Excess parallel conductance of a Gouy–Chapman layer

Charge fixed at an interface draws mobile defects of opposite sign into a space-charge layer of the adjoining crystal. Raising the defect concentration in this way, without a dissolved dopant, is called heterogeneous doping. This section derives the conductance that such a layer adds to current flowing parallel to the interface.

Model and conventions

Take a model memory stack in which an ion-conducting crystal fills the half-space x > 0 and an insulating oxide fills x < 0. The crystal contains two mobile defects: cation vacancies of charge −e and cation interstitials of charge +e. Their number densities are v(x) and i(x). Deep in the crystal both equal c∞, so the bulk is neutral without fixed dopants.

The electric potential φ(x) is zero deep in the crystal and equals φ₀ > 0 at x = 0. The vacancies are then the accumulated carrier. The permittivity ε is the product of relative permittivity and vacuum permittivity. With k the Boltzmann constant and T the uniform temperature, define

ψ = eφ/kT, ψ₀ = eφ₀/kT, θ = tanh(ψ₀/4), λ² = εkT/(2e²c∞).

Both defects are dilute, and both are in equilibrium along x. Their electrochemical potentials are therefore uniform, which gives

v = c∞ exp(ψ), i = c∞ exp(−ψ). (1)

The charge density is e(i − v) = −2ec∞ sinh ψ. Poisson's equation with constant ε becomes

d²ψ/dx² = (1/λ²) sinh ψ. (2)

Define the excess numbers of defects per unit area by

Γv = ∫₀^∞ (v − c∞) dx, Γi = ∫₀^∞ (i − c∞) dx.

Here Γi is negative, because interstitials are depleted. A weak field applied parallel to the interface drives the vacancies with a mobility u that does not depend on x. The excess sheet conductance of the vacancies is then

ΔY = euΓv. (3)

Let σ∞ = euc∞ be the partial conductivity of the vacancies in the bulk. The result to be derived is

ΔY = 4λσ∞ θ/(1 − θ). (4)

First derivation: the concentration profile

Multiply equation (2) by 2 dψ/dx and integrate from x to infinity, where ψ and its slope vanish:

(dψ/dx)² = (2/λ²)(cosh ψ − 1) = (4/λ²) sinh²(ψ/2).

The slope cannot pass through zero while ψ is positive. Since ψ falls from ψ₀ to zero, the negative root applies:

dψ/dx = −(2/λ) sinh(ψ/2). (5)

The derivative of ln tanh(ψ/4) with respect to ψ is 1/[2 sinh(ψ/2)]. Equation (5) therefore says that ln tanh(ψ/4) falls linearly with slope −1/λ. With the boundary value at x = 0,

tanh(ψ/4) = t, t = θ exp(−x/λ). (6)

From the definition of the hyperbolic tangent, exp(ψ/2) = (1 + t)/(1 − t). Equation (1) then gives the vacancy profile

v/c∞ = [(1 + t)/(1 − t)]². (7)

Subtracting 1 gives the relative excess:

v/c∞ − 1 = 4t/(1 − t)².

Now change the integration variable from x to t. Equation (6) gives dx = −λ dt/t, and t runs from θ at the interface to 0 in the bulk. Hence

Γv = 4λc∞ ∫₀^θ dt/(1 − t)² = 4λc∞ θ/(1 − θ). (8)

Multiplication by eu turns equation (8) into equation (4).

The same integral taken from a position x to infinity is 4λc∞ t/(1 − t). Half of the excess lies beyond the position where t/(1 − t) = θ/[2(1 − θ)], that is, where t = θ/(2 − θ). This position is

x½ = λ ln(2 − θ). (9)

Second derivation: a minimum principle

This route obtains Γv without a concentration profile. Consider the functional

J[φ] = ∫₀^∞ { (ε/2)(dφ/dx)² + 2kTc∞ [cosh(eφ/kT) − 1] } dx, (10)

with φ(0) = φ₀ and φ → 0 at infinity. Its Euler–Lagrange equation is

ε d²φ/dx² = 2ec∞ sinh(eφ/kT),

which is Poisson's equation (2). The integrand is convex in φ and in dφ/dx, so the equilibrium potential minimises J.

Step 1: the minimum value. With ξ = x/λ and cosh ψ − 1 = 2 sinh²(ψ/2), the functional becomes

J = kTc∞λ ∫₀^∞ [(dψ/dξ)² + 4 sinh²(ψ/2)] dξ.

Complete the square:

J = kTc∞λ ∫₀^∞ [dψ/dξ + 2 sinh(ψ/2)]² dξ − 4kTc∞λ ∫₀^∞ sinh(ψ/2)(dψ/dξ) dξ.

The second term depends on the end values of ψ alone, and equals 8kTc∞λ[cosh(ψ₀/2) − 1]. The first term cannot be negative. It vanishes for the function that starts at ψ₀ and obeys dψ/dξ = −2 sinh(ψ/2). That function decays to zero, so it satisfies both boundary conditions. The minimum is therefore

Jmin = 8kTc∞λ [cosh(ψ₀/2) − 1]. (11)

Step 2: the sum of the excesses. Differentiate Jmin with respect to c∞ while T, ε and φ₀ stay fixed. The minimising potential changes too, but the first variation of J about its minimum vanishes for changes that are zero at both ends. What remains is the derivative of the explicit factor c∞ in equation (10):

∂Jmin/∂c∞ = 2kT ∫₀^∞ (cosh ψ − 1) dx = (kT/c∞)(Γv + Γi).

The last step uses v + i = 2c∞ cosh ψ. In equation (11), the product c∞λ is proportional to the square root of c∞, so its derivative is λ/2. Therefore

Γv + Γi = 4c∞λ [cosh(ψ₀/2) − 1]. (12)

Step 3: the difference of the excesses. Now change φ₀ at fixed c∞. Integration by parts of the first variation leaves the boundary term

∂Jmin/∂φ₀ = −ε(dφ/dx) at x = 0.

By Gauss's law applied to the crystal, this quantity is minus the charge per unit area in the layer, which is e(Γv − Γi). Differentiating equation (11) then gives

Γv − Γi = 4c∞λ sinh(ψ₀/2). (13)

Step 4: the vacancies. Half the sum of equations (12) and (13) is

Γv = 2c∞λ [exp(ψ₀/2) − 1]. (14)

Since exp(ψ₀/2) = (1 + θ)/(1 − θ), the bracket equals 2θ/(1 − θ). Equation (14) thus becomes Γv = 4λc∞ θ/(1 − θ), and equation (3) again gives equation (4).

Strong accumulation

Let c₀ = c∞ exp(ψ₀) be the vacancy density at x = 0. Equation (14) contains exp(ψ₀/2) = √(c₀/c∞), and the definition of λ gives 2ec∞λ = √(2εkTc∞). The conductance can therefore be written as

ΔY = u√(2εkTc₀) − u√(2εkTc∞). (15)

When c₀/c∞ tends to infinity at fixed c₀, the second term vanishes relative to the first:

ΔY → u√(2εkTc₀). (16)

The bulk density has dropped out. The quantity held fixed matters here. At fixed c₀ the limit does not depend on c∞, whereas at fixed φ₀ equation (4) makes ΔY proportional to √c∞ through the product λσ∞.

In the opposite limit of small ψ₀, θ tends to ψ₀/4 and ΔY tends to λσ∞ψ₀.

The depleted carrier

Subtracting equation (13) from equation (12) and halving gives

Γi = 2c∞λ [exp(−ψ₀/2) − 1] = −4λc∞ θ/(1 + θ).

If the interstitials have a uniform mobility w, the excess sheet conductance of both carriers together is

ΔYtotal = 4λec∞ [uθ/(1 − θ) − wθ/(1 + θ)]. (17)

The ratio of the lost interstitial conductance to the gained vacancy conductance is (w/u)(1 − θ)/(1 + θ) = (w/u)√(c∞/c₀). At fixed mobilities it vanishes in the limit of strong accumulation, so equation (16) then also gives the total.

Worked example

Let the model crystal be at 400 K. Its assumed parameters are a relative permittivity of 10, a bulk defect density c∞ of 10¹⁷ cm⁻³, a vacancy mobility of 10⁻⁴ cm²/(V s) and an interface potential φ₀ of 0.15 V.

The screening length is λ = 9.76 nm. The reduced potential is ψ₀ = 4.35, so θ = 0.796 and c₀ = 7.76 × 10¹⁸ cm⁻³. Equation (4) gives

ΔY = 2.44 × 10⁻¹¹ S.

The length ΔY/σ∞ is 152 nm. The layer thus adds as much vacancy conductance as a slab of bulk crystal of that thickness. By equation (9), half of the excess vacancies lie within 1.81 nm of the interface.

The limiting formula (16) gives 2.75 × 10⁻¹¹ S. By equation (15) it exceeds ΔY by the term in c∞, and the shortfall of ΔY relative to the limit is √(c∞/c₀) = 0.114.

Now lower the assumed bulk density to 10¹⁵ cm⁻³. If c₀ keeps its value, ΔY becomes 2.72 × 10⁻¹¹ S, closer to the limit. If φ₀ keeps its value instead, ΔY falls to 2.44 × 10⁻¹² S, in proportion to √c∞.

The plot below shows ΔY against the bulk density c∞, once with c₀ held at 7.76 × 10¹⁸ cm⁻³ and once with φ₀ held at 0.15 V; the temperature, permittivity and mobility are those of the example. The two curves cross at the original bulk density of 10¹⁷ cm⁻³. Towards lower c∞ the curve at fixed c₀ levels off at the limit (16), whereas the curve at fixed φ₀ keeps falling.

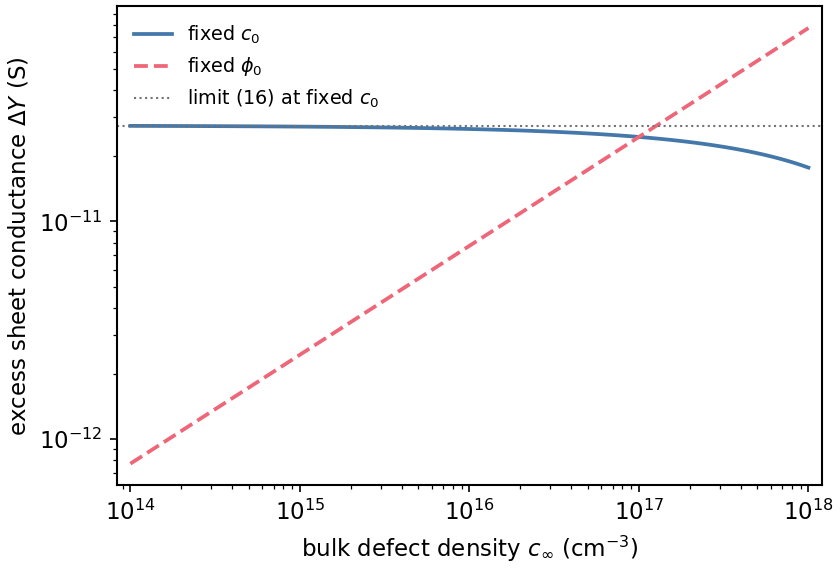

The model can be checked against two of its premises. Assume a lattice spacing of 0.4 nm and one cation site per cube of this edge. At the original bulk density, vacancies then occupy a fraction 4.97 × 10⁻⁴ of the cation sites at x = 0, and x½ is larger than the lattice spacing.

What each route assumes

Both routes share these premises:

• The interface is planar, and the crystal extends far enough that φ and its slope vanish in the bulk.
• Vacancies and interstitials are monovalent, dilute and in equilibrium along x, so that equation (1) holds up to x = 0.
• The bulk contains equal densities of the two defects and no fixed dopants.
• The permittivity is uniform, and the defects form a continuous charge density that interacts through the mean potential.
• The vacancy mobility is uniform, and the field along the interface is weak enough to leave the profile across it unchanged.

The first derivation further relies on integrating Poisson's equation twice in closed form. The equal and opposite charges of the defects supply the hyperbolic sine in equation (2), which leads to the profile (7). In return it yields the location of the excess, as in equation (9).

The second derivation relies on a potential that minimises J, and on derivatives of that minimum taken at fixed temperature and permittivity. The derivative with respect to c∞ also holds φ₀ fixed, and the derivative with respect to φ₀ holds c∞ fixed. The route needs the minimum value but no integration of a concentration profile. In return it yields the excesses of both carriers from the single function (11).